\section{Sampling limits for Bragg coherent diffraction imaging}

A small crystal, illuminated coherently, spreads each Bragg peak into a three-dimensional intensity distribution. A pixel detector records a two-dimensional section of it, and rocking the crystal supplies the third dimension. The question is how far away the detector must stand, and how finely the crystal must be rocked, so that the recorded samples determine the continuous intensity.

\subsection{Premises and conventions}

The wavelength is $\lambda$, the wavenumber is $k=2\pi/\lambda$, and reciprocal vectors include the factor $2\pi$. The reflection has plane spacing $d$, reciprocal-lattice vector $\mathbf G$ with $G=2\pi/d$, and Bragg angle $\theta$, $0<\theta<\pi/2$. The extent $D$ of the crystal is the largest distance between any two of its points. The premises are as follows.

\begin{enumerate}
\item Scattering is elastic and kinematical, and the incident wave is a coherent plane wave over the whole crystal.
\item The detector is in the far field at distance $L$. Its plane is perpendicular to the central diffracted beam, and its square pixels have pitch $p$. Each pixel gives the intensity at its centre.
\item The crystal is rocked in equal steps $\delta\theta$ about the normal to the scattering plane. One pixel axis is parallel to this rotation axis.
\item The structure factor is constant over the peak. The phase $\mathbf q\cdot\mathbf u$, with $\mathbf q$ the distance from the peak centre and $\mathbf u$ the atomic displacement, is set to zero, and the sum over unit cells is replaced by an integral.
\item Pixel offsets divided by $L$ and rocking angles are small, and the sample positions are kept to first order in them. The resulting grid is continued without limit, so the result concerns the density of samples and not the recorded range.
\end{enumerate}

\subsection{From the crystal to the extent of its autocorrelation}

A unit cell at $\mathbf R_n+\mathbf u_n$ contributes the phase factor $\exp[-i\mathbf Q\cdot(\mathbf R_n+\mathbf u_n)]$, where $\mathbf Q=\mathbf G+\mathbf q$ is the scattering vector in the frame of the crystal. Because $\mathbf G\cdot\mathbf R_n$ is a multiple of $2\pi$, premise 4 leaves the factor $\exp(-i\mathbf G\cdot\mathbf u_n)\exp(-i\mathbf q\cdot\mathbf R_n)$. The amplitude is therefore
\begin{equation}
A(\mathbf q)=\int \rho(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r,
\qquad
\rho(\mathbf r)=\rho_0(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf u(\mathbf r)} .
\label{eq:amp}
\end{equation}
The function $\rho_0$ is bounded and vanishes outside the crystal. Strain changes the phase of $\rho$ but not the region in which $\rho$ can differ from zero.

The intensity is $I=AA^*$. Writing the two integration points as $\mathbf r+\mathbf s$ and $\mathbf r$ gives
\begin{equation}
I(\mathbf q)=\int P(\mathbf s)\,e^{-i\mathbf q\cdot\mathbf s}\,d^3s,
\qquad
P(\mathbf s)=\int\rho(\mathbf r+\mathbf s)\,\rho^*(\mathbf r)\,d^3r .
\label{eq:auto}
\end{equation}
The integrand of $P$ is nonzero only if $\mathbf r$ and $\mathbf r+\mathbf s$ both lie in the crystal. Their separation is $|\mathbf s|$, hence
\begin{equation}
P(\mathbf s)=0\quad\mbox{for}\quad |\mathbf s|>D .
\label{eq:support}
\end{equation}
The Fourier content of the intensity thus lies in a ball of \emph{radius} $D$.

A uniform, unstrained sphere of diameter $D$ fills this ball. Its autocorrelation is $|\rho_0|^2$ times the common volume of two such spheres whose centres are $s$ apart. This volume consists of two caps of height $(D-s)/2$, so that
\begin{equation}
P(s)=|\rho_0|^2\,\frac{\pi}{12}\,(2D+s)(D-s)^2,\qquad 0\le s\le D ,
\label{eq:sphere}
\end{equation}
which is positive for every $s<D$. The bound (\ref{eq:support}) therefore cannot be tightened if $D$ is all that is known about the crystal.

\subsection{Where the samples lie}

Let $\hat{\mathbf g}=\mathbf G/G$, let $\hat{\mathbf t}$ be the unit vector along the intersection of the Bragg planes with the scattering plane, pointing forward along the beam, and let $\hat{\mathbf w}$ be the normal to the scattering plane. The central wavevectors are
\begin{equation}
\mathbf k_i=k(\cos\theta\,\hat{\mathbf t}-\sin\theta\,\hat{\mathbf g}),
\qquad
\mathbf k_f=k(\cos\theta\,\hat{\mathbf t}+\sin\theta\,\hat{\mathbf g}).
\end{equation}
Their difference is $2k\sin\theta\,\hat{\mathbf g}$. Setting it equal to $\mathbf G$ gives Bragg's law, $\lambda=2d\sin\theta$.

The detector axis in the scattering plane is perpendicular to $\mathbf k_f$,
\begin{equation}
\hat{\mathbf x}=-\sin\theta\,\hat{\mathbf t}+\cos\theta\,\hat{\mathbf g},
\end{equation}
and the other detector axis is $\hat{\mathbf w}$. A pixel offset by $X\hat{\mathbf x}+Y\hat{\mathbf w}$ receives a wave whose wavevector has length $k$ and points from the crystal to the pixel. To first order in $X/L$ and $Y/L$ this wavevector differs from $\mathbf k_f$ by
\begin{equation}
\boldsymbol\kappa=\frac{k}{L}\,(X\hat{\mathbf x}+Y\hat{\mathbf w}) .
\end{equation}

Now rock the crystal by an angle $\psi$. Seen from the crystal, the scattering vector turns by $\psi$ in the opposite sense. With the sign of $\psi$ chosen so that $\hat{\mathbf g}$ turns towards $\hat{\mathbf t}$, the vector $G\hat{\mathbf g}$ becomes $G(\cos\psi\,\hat{\mathbf g}+\sin\psi\,\hat{\mathbf t})$. The rotation changes $\boldsymbol\kappa$ only by a product of two small quantities. To first order,
\begin{equation}
\mathbf q=\boldsymbol\kappa+G\psi\,\hat{\mathbf t} .
\label{eq:q}
\end{equation}

With $X$ and $Y$ advancing by $p$ and $\psi$ by $\delta\theta$, the samples form the grid $\mathbf q_{\mathbf m}=\mathbf q_0+m_1\mathbf b_1+m_2\mathbf b_2+m_3\mathbf b_3$, where the $m_j$ are integers and
\begin{equation}
\mathbf b_1=\frac{2\pi p}{\lambda L}\,\hat{\mathbf x},\qquad
\mathbf b_2=\frac{2\pi p}{\lambda L}\,\hat{\mathbf w},\qquad
\mathbf b_3=\frac{2\pi\,\delta\theta}{d}\,\hat{\mathbf t}.
\label{eq:b}
\end{equation}
The grid is oblique, since $\hat{\mathbf x}\cdot\hat{\mathbf t}=-\sin\theta$ is not zero.

\subsection{What sampling does to the autocorrelation}

Let $V_b$ be the volume of the cell spanned by the $\mathbf b_j$, and let $\mathbf a_j$ be the dual vectors, defined by $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. From the samples, form
\begin{equation}
S(\mathbf r)=\frac{V_b}{(2\pi)^3}\sum_{\mathbf m}I(\mathbf q_{\mathbf m})\,e^{i\mathbf q_{\mathbf m}\cdot\mathbf r} .
\end{equation}
Insert (\ref{eq:auto}) and apply the Poisson summation formula, in the sense of distributions,
\begin{equation}
\sum_{\mathbf m}e^{-i(m_1\mathbf b_1+m_2\mathbf b_2+m_3\mathbf b_3)\cdot\mathbf y}
=\frac{(2\pi)^3}{V_b}\sum_{\mathbf a}\delta(\mathbf y-\mathbf a),
\end{equation}
with $\mathbf y=\mathbf s-\mathbf r$ and $\mathbf a=n_1\mathbf a_1+n_2\mathbf a_2+n_3\mathbf a_3$ for integers $n_j$. The integral over $\mathbf s$ then gives
\begin{equation}
S(\mathbf r)=\sum_{\mathbf a}e^{-i\mathbf q_0\cdot\mathbf a}\,P(\mathbf r+\mathbf a).
\label{eq:alias}
\end{equation}
Sampling repeats the autocorrelation at every vector of the dual lattice.

\emph{Sufficiency.} Two open balls of radius $D$ are disjoint exactly when their centres are at least $2D$ apart. If every nonzero $\mathbf a$ satisfies $|\mathbf a|\ge 2D$, then for $|\mathbf r|<D$ the term $\mathbf a=0$ alone survives in (\ref{eq:alias}), and $S=P$ there. Transforming back over this ball gives the intensity at any $\mathbf q$,
\begin{equation}
I(\mathbf q)=\frac{V_b}{(2\pi)^3}\sum_{\mathbf m}I(\mathbf q_{\mathbf m})\,K(|\mathbf q-\mathbf q_{\mathbf m}|),
\end{equation}
with the kernel
\begin{equation}
K(q)=\int_{|\mathbf r|<D}e^{-i\mathbf q\cdot\mathbf r}\,d^3r
=\frac{4\pi\,[\sin(qD)-qD\cos(qD)]}{q^3}.
\end{equation}

\emph{Necessity.} Suppose that some nonzero $\mathbf a$ has $|\mathbf a|<2D$. Take a real, even, smooth function $\varphi(\mathbf r)$, not identically zero, that vanishes for $|\mathbf r|>\varepsilon$, with $\varepsilon<D-|\mathbf a|/2$. Its transform $\tilde\varphi(\mathbf q)$ is real. The function
\begin{equation}
\eta(\mathbf q)=\tilde\varphi(\mathbf q)\,\sin\!\left[\frac{(\mathbf q-\mathbf q_0)\cdot\mathbf a}{2}\right]
\end{equation}
has Fourier content within $\varepsilon$ of the points $\pm\mathbf a/2$, hence inside the ball of radius $D$. At each sample $(\mathbf q_{\mathbf m}-\mathbf q_0)\cdot\mathbf a$ is a multiple of $2\pi$, so $\eta$ vanishes at all samples without vanishing everywhere. Samples on this grid therefore do not determine a real function whose Fourier content is known only to lie in the ball.

The criterion is thus that the shortest nonzero dual vector has length at least $2D$.

\subsection{The shortest dual vector}

Introduce the two lengths
\begin{equation}
\Lambda=\frac{\lambda L}{p},\qquad M=\frac{d}{\delta\theta} .
\end{equation}
The dual vectors of (\ref{eq:b}) are
\begin{equation}
\mathbf a_1=\frac{\Lambda}{\cos\theta}\,\hat{\mathbf g},\qquad
\mathbf a_2=\Lambda\,\hat{\mathbf w},\qquad
\mathbf a_3=\frac{M}{\cos\theta}\,(\cos\theta\,\hat{\mathbf t}+\sin\theta\,\hat{\mathbf g}).
\label{eq:a}
\end{equation}
Indeed, $\mathbf a_1$ is perpendicular to $\hat{\mathbf t}$ and $\hat{\mathbf w}$, and $\mathbf a_3$ points along $\mathbf k_f$, which is perpendicular to both detector axes. The factors $1/\cos\theta$ follow from $\hat{\mathbf g}\cdot\hat{\mathbf x}=\cos\theta$ and $\mathbf k_f\cdot\hat{\mathbf t}=k\cos\theta$.

Since $\mathbf a_1$ and $\mathbf a_3$ enclose an angle whose cosine is $\sin\theta$, the squared length of a general dual vector is
\begin{equation}
|\mathbf a|^2=n_2^2\Lambda^2+
\frac{n_1^2\Lambda^2+n_3^2M^2+2n_1n_3\Lambda M\sin\theta}{\cos^2\theta}.
\end{equation}
Completing the square in $n_3M$ gives
\begin{equation}
|\mathbf a|^2=(n_1^2+n_2^2)\Lambda^2+\frac{(n_3M+n_1\Lambda\sin\theta)^2}{\cos^2\theta}.
\label{eq:length}
\end{equation}
If $n_1$ and $n_2$ are not both zero, then $|\mathbf a|\ge\Lambda$, and $\mathbf a_2$ attains this value. If both are zero, then $|\mathbf a|=|n_3|M/\cos\theta$, which is smallest for $n_3=\pm1$. Hence
\begin{equation}
\min_{\mathbf a\ne0}|\mathbf a|=\min\left(\frac{\lambda L}{p},\ \frac{d}{\delta\theta\cos\theta}\right).
\label{eq:min}
\end{equation}

\subsection{The sampling limits}

Requiring both lengths in (\ref{eq:min}) to be at least $2D$ yields
\begin{equation}
L\ \ge\ \frac{2pD}{\lambda},
\qquad
\delta\theta\ \le\ \frac{d}{2D\cos\theta}.
\label{eq:result}
\end{equation}
Under the stated premises these two conditions together are sufficient for every crystal of extent $D$. They are also necessary if the Fourier content of the intensity is known only to lie in the ball of radius $D$. Because $\cos\theta<1$, the simpler rule
\begin{equation}
\delta\theta\ \le\ \frac{d}{2D}
\label{eq:simple}
\end{equation}
implies the second condition and can be used without knowing the Bragg angle.

The factor 2 reflects the difference between amplitude and intensity. For a spherical crystal, $\rho$ itself occupies a ball of radius $D/2$, and its copies are disjoint if $|\mathbf a|\ge D$. Sampling the complex amplitude would thus require $L\ge pD/\lambda$ and $\delta\theta\le d/(D\cos\theta)$. The intensity needs samples twice as dense along each grid direction.

The distance condition and the simpler rule (\ref{eq:simple}) can be compared with the fringes of a uniform cuboid with edges $s_t$, $s_g$, $s_w$ along $\hat{\mathbf t}$, $\hat{\mathbf g}$, $\hat{\mathbf w}$. Its amplitude is a product of three factors of the form
\begin{equation}
\int_{-s/2}^{s/2}e^{-iqx}\,dx=\frac{2\sin(qs/2)}{q},
\end{equation}
whose zeros lie at nonzero multiples of $2\pi/s$. At the central pixel $q_t=2\pi\psi/d$, so neighbouring zeros on one side of the peak are $d/s_t$ apart in rocking angle. On the detector, along $\hat{\mathbf w}$, they are $\lambda L/s_w$ apart. As no edge exceeds $D$, the distance condition in (\ref{eq:result}) provides at least two pixels per fringe, and (\ref{eq:simple}) at least two rocking steps per fringe.

The distance condition also bounds the first phase term dropped in the far-field premise. With the origin inside the crystal, expanding the path from $\mathbf r$ to a pixel gives a quadratic term of at most $D^2/(2L)$. Its phase is at most
\begin{equation}
\frac{kD^2}{2L}=\frac{\pi D^2}{\lambda L}\ \le\ \frac{\pi D}{2p},
\label{eq:fresnel}
\end{equation}
where the last step inserts $L\ge 2pD/\lambda$.

\subsection{Numerical illustration: an epitaxial semiconductor island}

Consider a model epitaxial island of a cubic semiconductor, measured in its 111 reflection. Its extent is $D=$ 100 nm, the photon energy is 9 keV, and the pixel pitch is 55 $\mu$m. The cubic lattice parameter is an assumed value, 0.55 nm, so the results below are those of the model.

The wavelength, from $\lambda=hc/E$ with photon energy $E$, is 0.1378 nm. The plane spacing is the lattice parameter divided by $\sqrt3$, which gives $d=$ 0.3175 nm, and Bragg's law gives $\theta=$ 12.5 degrees. The limits (\ref{eq:result}) become
\begin{itemize}
\item detector distance: at least 7.98 cm;
\item rocking step: at most 1.63 mrad, or 1.59 mrad by the simpler rule (\ref{eq:simple}).
\end{itemize}
At the minimum distance, the bound (\ref{eq:fresnel}) on the dropped far-field phase is 0.00286 rad.

Now place the detector at 10 cm and rock in steps of 1.0 mrad. The two lengths in (\ref{eq:min}) are 250 nm and 325 nm. Both exceed $2D=$ 200 nm, so the copies of the autocorrelation are disjoint. If the step is raised to 2.0 mrad at the same distance, the second length falls to 163 nm. This is less than $2D$, and the scan no longer meets the sampling criterion: for this island the rocking step, not the detector distance, is then the setting to correct.

The dual-vector lengths $d/(\delta\theta\cos\theta)$ and $\lambda L/p$ of (\ref{eq:min}) are plotted against the rocking step for this island, with the photon energy fixed at 9 keV and the detector at 10 cm. The length set by the detector stays above $2D$ throughout, while the length set by rocking falls below it at a step of 1.63 mrad, between the two steps considered.

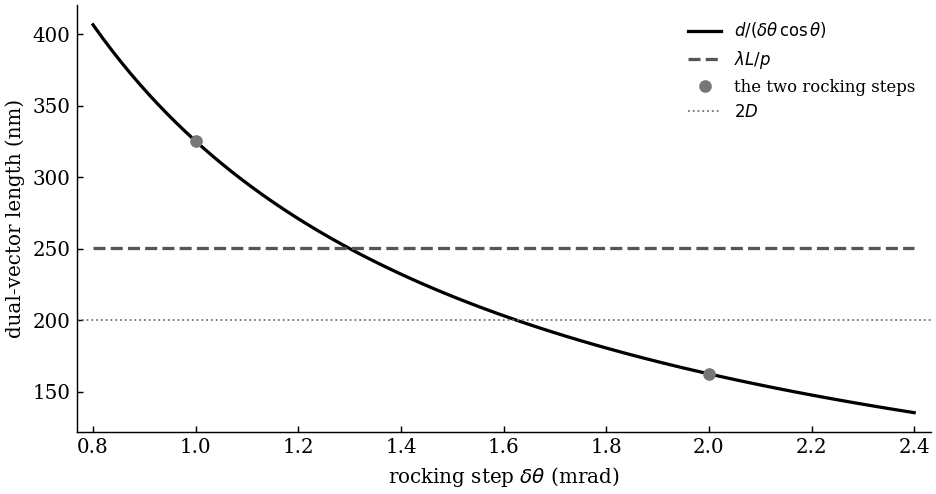

